\textbf{Student:} I have six spin splittings $E_k=hf_k$ of one hole in a quantum dot in a silicon nanowire transistor, and I am asked for its $g$-tensor. The readings are made for the exercise and rounded to two decimals. The wire runs along $x$, the substrate normal is $z$, and the frame is right-handed. The field has magnitude $B=0.5$ T and points along the unit vectors $\mathbf n_k$:

\begin{center}
\begin{tabular}{ccc}
$k$ & $\mathbf n_k$ & $f_k$ (GHz)\\ \hline
1 & $(1,0,0)$ & 10.61\\
2 & $(0,1,0)$ & 17.43\\
3 & $(0,0,1)$ & 14.34\\
4 & $(1,1,0)/\sqrt2$ & 15.88\\
5 & $(1,0,1)/\sqrt2$ & 11.60\\
6 & $(0,1,1)/\sqrt2$ & 17.00
\end{tabular}
\end{center}

Each frequency has an independent error of zero mean and standard deviation $\sigma_f=0.02$ GHz, rounding included. The directions are taken as free of error, while $B$ has an independent calibration uncertainty of 0.5\%, common to all readings. But a $3\times3$ matrix has nine entries. Six numbers cannot fix them.

\textbf{Lecturer:} They fix six combinations. Assume that the hole occupies an isolated Kramers doublet, that the gate voltages stay fixed, and that we work to first order in the field. The coupling to the field is odd under time reversal. Within the doublet the Pauli matrices $\boldsymbol\sigma$ are odd and the identity is even, so
\begin{equation}
H=\tfrac12\mu_B\,\boldsymbol\sigma\cdot(g\mathbf B),
\end{equation}
where $\mu_B$ is the Bohr magneton and $g$ is a real matrix, not necessarily symmetric. For a real vector $\mathbf b$, the matrix $\boldsymbol\sigma\cdot\mathbf b$ is traceless and its square is $|\mathbf b|^2$ times the identity. Its eigenvalues are therefore $\pm|\mathbf b|$, and the splitting obeys
\begin{equation}
E^2=\mu_B^2\,\mathbf B^{T}G\,\mathbf B,\qquad G=g^{T}g.
\label{eq:split}
\end{equation}
The matrix $G$ is symmetric and has six independent entries. With $f_0=\mu_BB/h=6.998$ GHz, each reading gives one linear equation for them:
\begin{equation}
q_k\equiv(f_k/f_0)^2=\mathbf n_k^{T}G\,\mathbf n_k .
\end{equation}

\textbf{Student:} Then any six directions should do. Better still, I could sweep the field through the $xy$ and $xz$ planes and take hundreds of points.

\textbf{Lecturer:} Each of those points has $n_yn_z=0$, so $G_{yz}$ drops out of all of them. Six equations determine $G$ if and only if no nonzero symmetric matrix $N$ satisfies $\mathbf n_k^{T}N\mathbf n_k=0$ for every $k$, since such an $N$ could be added to $G$ unnoticed. The directions must therefore not lie on a common quadric cone, pairs of planes included. Your set passes, because we can solve it. For instance, $q_4=\frac12(G_{xx}+G_{yy})+G_{xy}$, and altogether
\begin{equation}
\begin{aligned}
G_{xx}&=q_1, & G_{xy}&=q_4-\tfrac12(q_1+q_2),\\
G_{yy}&=q_2, & G_{xz}&=q_5-\tfrac12(q_1+q_3),\\
G_{zz}&=q_3, & G_{yz}&=q_6-\tfrac12(q_2+q_3).
\end{aligned}
\label{eq:inv}
\end{equation}
Your readings give
\begin{equation}
G=\begin{pmatrix}
2.299 & 0.898 & -0.501\\
0.898 & 6.203 & 0.700\\
-0.501 & 0.700 & 4.199
\end{pmatrix}.
\end{equation}

\textbf{Student:} The first three readings already give $g$-factors $f_k/f_0$ of 1.516, 2.491 and 2.049. Why not report those?

\textbf{Lecturer:} They would be principal values if $G$ were diagonal in the device frame. Solve $G\mathbf v_a=\lambda_a\mathbf v_a$ with orthonormal $\mathbf v_a$, whose signs are arbitrary. By Eq.~\eqref{eq:split}, a field along $\mathbf v_a$ gives $E=\mu_BBg_a$ with $g_a=\sqrt{\lambda_a}$. These are the principal $|g|$ values:

\begin{center}
\begin{tabular}{cccc}
$a$ & $\lambda_a$ & $g_a$ & $\mathbf v_a$\\ \hline
1 & 1.917 & 1.384 & $(0.93,\ -0.24,\ 0.28)$\\
2 & 4.237 & 2.058 & $(-0.32,\ -0.18,\ 0.93)$\\
3 & 6.547 & 2.559 & $(0.17,\ 0.95,\ 0.25)$
\end{tabular}
\end{center}

The smallest lies below all three of your values and the largest above them. The axis of smallest splitting is tilted from the wire by 22 degrees.

In each coordinate plane the splitting has its maximum and minimum away from the device axes, because none of the off-diagonal entries of $G$ vanishes. The curves show $f/f_0=(\mathbf n^{T}G\,\mathbf n)^{1/2}$ as a field of fixed magnitude $B=0.5$ T turns by an angle $\varphi$ from the first named axis of each plane towards the second. Your readings, marked as points, fix all three curves, yet none of them lies at an extremum.

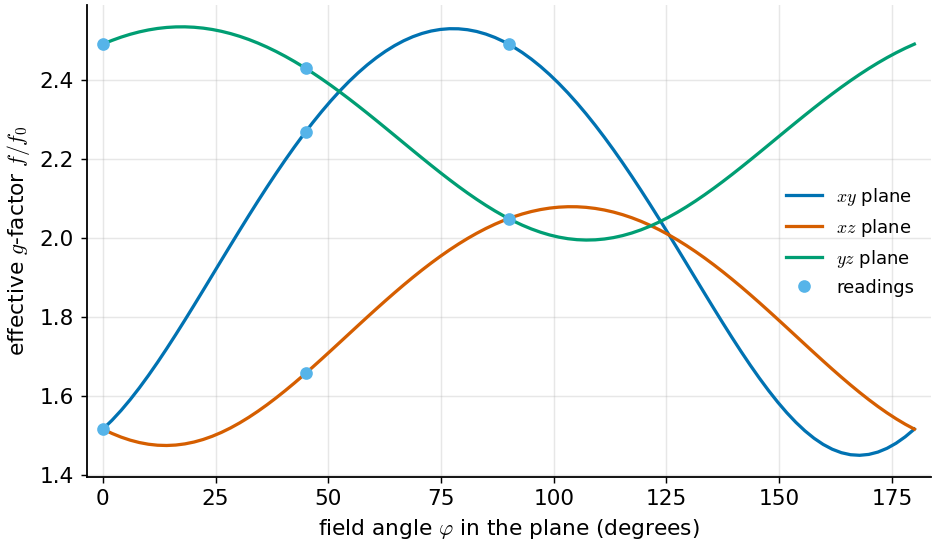

\textbf{Student:} You squared the data, subtracted them and diagonalised the result. I do not trust those decimals. Can I at least give each entry of $G$ its own independent error bar?

\textbf{Lecturer:} No: $q_1$ enters three entries, so their errors are correlated. Start from the independent frequency errors $\delta f_k$. Write Eq.~\eqref{eq:inv} as $G=\sum_kq_kD_k$, where $D_k$ is the matrix obtained by setting $q_k=1$ and the other five to zero. To first order,
\begin{equation}
\delta G=\sum_kD_k\,\delta q_k,\qquad
\delta q_k=\frac{2\sqrt{q_k}}{f_0}\,\delta f_k .
\label{eq:dq}
\end{equation}
Assume that $\delta G$ is small compared with the eigenvalues and their separations. Varying the eigenvalue equation gives
\begin{equation}
(G-\lambda_a)\,\delta\mathbf v_a=(\delta\lambda_a-\delta G)\,\mathbf v_a .
\end{equation}
Project this on $\mathbf v_a$, and then on $\mathbf v_b$ with $b\ne a$. With the weights $w_k^{ab}=\mathbf v_a^{T}D_k\mathbf v_b$,
\begin{equation}
\delta\lambda_a=\sum_kw_k^{aa}\,\delta q_k,\qquad
\theta_{ab}\equiv\mathbf v_b^{T}\delta\mathbf v_a
=\frac{\sum_kw_k^{ab}\,\delta q_k}{\lambda_a-\lambda_b}.
\end{equation}
Here $\theta_{ab}$ is the angle by which axis $a$ turns towards axis $b$. Since $\delta g_a=\delta\lambda_a/(2g_a)$ and independent variances add, the standard deviations are
\begin{equation}
\sigma(g_a)=\frac{\sigma_f}{f_0\,g_a}\Big[\sum_kq_k\,(w_k^{aa})^2\Big]^{1/2},
\end{equation}
\begin{equation}
\sigma(\theta_{ab})=\frac{2\sigma_f}{f_0\,|\lambda_a-\lambda_b|}\Big[\sum_kq_k\,(w_k^{ab})^2\Big]^{1/2}.
\end{equation}
For $g_1$, $g_2$ and $g_3$ we obtain 0.0043, 0.0043 and 0.0022.

\textbf{Student:} The denominator in the second formula vanishes when two principal values meet.

\textbf{Lecturer:} At that point every direction in their plane is a principal axis, so the data cannot select one. Your values are well separated: $\sigma(\theta_{12})$, $\sigma(\theta_{13})$ and $\sigma(\theta_{23})$ are 0.26, 0.20 and 0.35 degrees.

\textbf{Student:} You left out the field calibration. Does it average away over six readings?

\textbf{Lecturer:} It does not, because it is common to them. If the true field is $(1+\epsilon)B$, every $q_k$ is too large by the factor $(1+\epsilon)^2$, and so is the inferred $G$. The axes are unchanged, and each $g_a$ is multiplied by $1+\epsilon$. This contributes 0.0069, 0.0103 and 0.0128, in each case more than the frequency errors do. Adding the two contributions in quadrature gives
\begin{equation}
\begin{aligned}
g_1&=1.384\pm 0.008,\\
g_2&=2.058\pm 0.011,\\
g_3&=2.559\pm 0.013.
\end{aligned}
\end{equation}

\textbf{Student:} Six parameters fit six readings whatever they are. What could have contradicted the model?

\textbf{Lecturer:} A negative eigenvalue could, since $\mathbf v^{T}G\mathbf v=|g\mathbf v|^2\ge0$. So could a seventh reading. For $\mathbf n_7=(1,1,1)/\sqrt3$, Eq.~\eqref{eq:inv} predicts
\begin{equation}
q_7=\tfrac13\big[2(q_4+q_5+q_6)-(q_1+q_2+q_3)\big].
\end{equation}
In the predicted frequency $f_7=f_0\sqrt{q_7}$ the calibration cancels, and Eq.~\eqref{eq:dq} gives
\begin{equation}
\sigma(f_7)=\frac{\sigma_f}{3\sqrt{q_7}}\big[q_1+q_2+q_3+4(q_4+q_5+q_6)\big]^{1/2}.
\end{equation}
Hence $f_7=(15.593\pm 0.025)$ GHz.

\textbf{Student:} The exercise lists that direction too, with 15.61 GHz at the same field and the same $\sigma_f$. The difference is 0.017 GHz, within its standard deviation $[\sigma(f_7)^2+\sigma_f^2]^{1/2}=0.032$ GHz. Then I take $g=G^{1/2}=\sum_ag_a\mathbf v_a\mathbf v_a^{T}$, and I have all nine entries after all.

\textbf{Lecturer:} You have one solution. For any orthogonal $O$, the matrix $OG^{1/2}$ gives the same $G$. Conversely, our $G$ is positive definite, so for any $g$ with $g^{T}g=G$ we can form $O=gG^{-1/2}$, and then $O^{T}O=G^{-1/2}GG^{-1/2}=\mathbb{1}$. The full set of solutions is
\begin{equation}
g=O\,G^{1/2},\qquad O^{T}O=\mathbb{1}.
\end{equation}
The three angles of $O$ are your three missing numbers. Further splittings cannot supply them, because Eq.~\eqref{eq:split} does not contain $O$.

\textbf{Student:} So three properties of the dot stay hidden?

\textbf{Lecturer:} Those angles describe a choice of basis. A unitary change of basis $U$ within the doublet gives $U^\dagger(\boldsymbol\sigma\cdot\mathbf b)U=\boldsymbol\sigma\cdot(R\mathbf b)$, with $R$ a proper rotation, and every proper rotation arises in this way. It replaces $g$ by $Rg$, so a suitable basis brings $g$ to $+G^{1/2}$ or to $-G^{1/2}$. Since $\det R=1$, the sign of $\det g$ is independent of the basis, yet $g$ and $-g$ give identical splittings. Your readings thus determine the three principal axes, the three principal $|g|$ values and $|\det g|=g_1g_2g_3=7.3$, and they leave the sign of $\det g$ open.